# Rounding errors where two levels merge

A quantum system that loses particles has complex eigenvalues, which give the energies and decay rates of its states. At an exceptional point, two eigenvalues and their eigenvectors merge. A computer stores the matrix with small rounding errors, so anyone calculating decay rates there needs to know how far these errors can shift the eigenvalues. The map shows this, to leading order, for a model chain of six sites with an absorber at one end.

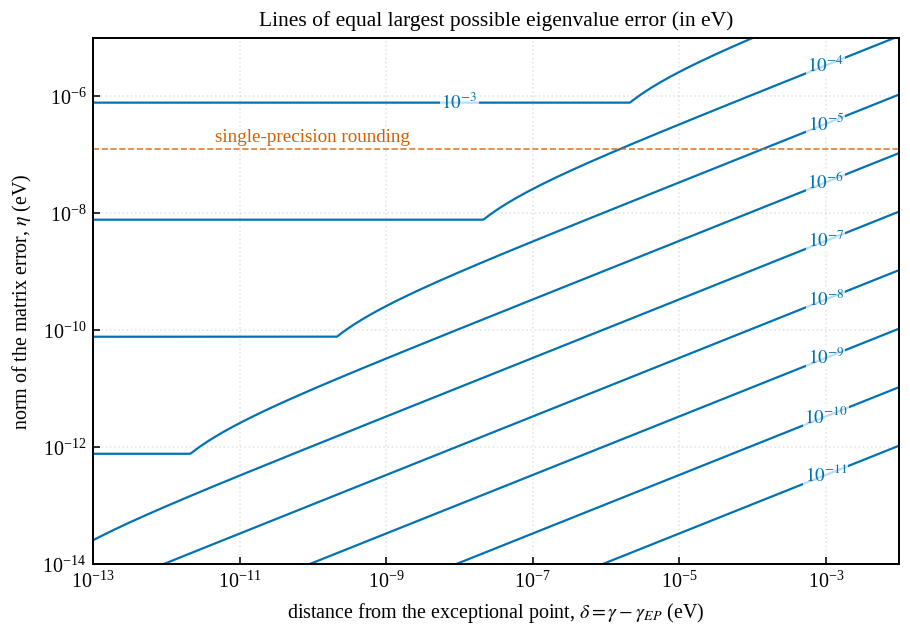

How large can the error be at the left edge, in single precision? No blue line is drawn for that value, but the flat stretches supply the rule. From one to the next below, the eigenvalue error falls tenfold; read off how much the matrix error $\eta$ falls. The eigenvalue error therefore follows $\sqrt{\eta}$.

The dashed line, a rough scale for rounding, lies about six times lower than the $10^{-3}$ plateau. The error is thus about

$$\frac{10^{-3}\ \text{eV}}{\sqrt{6}}\approx 4\times10^{-4}\ \text{eV},$$

thousands of times the rounding error that caused it.

There is a practical remedy: when both eigenvalues come from the same calculation, their average escapes the square root. Its error stays comparable to $\eta$ itself.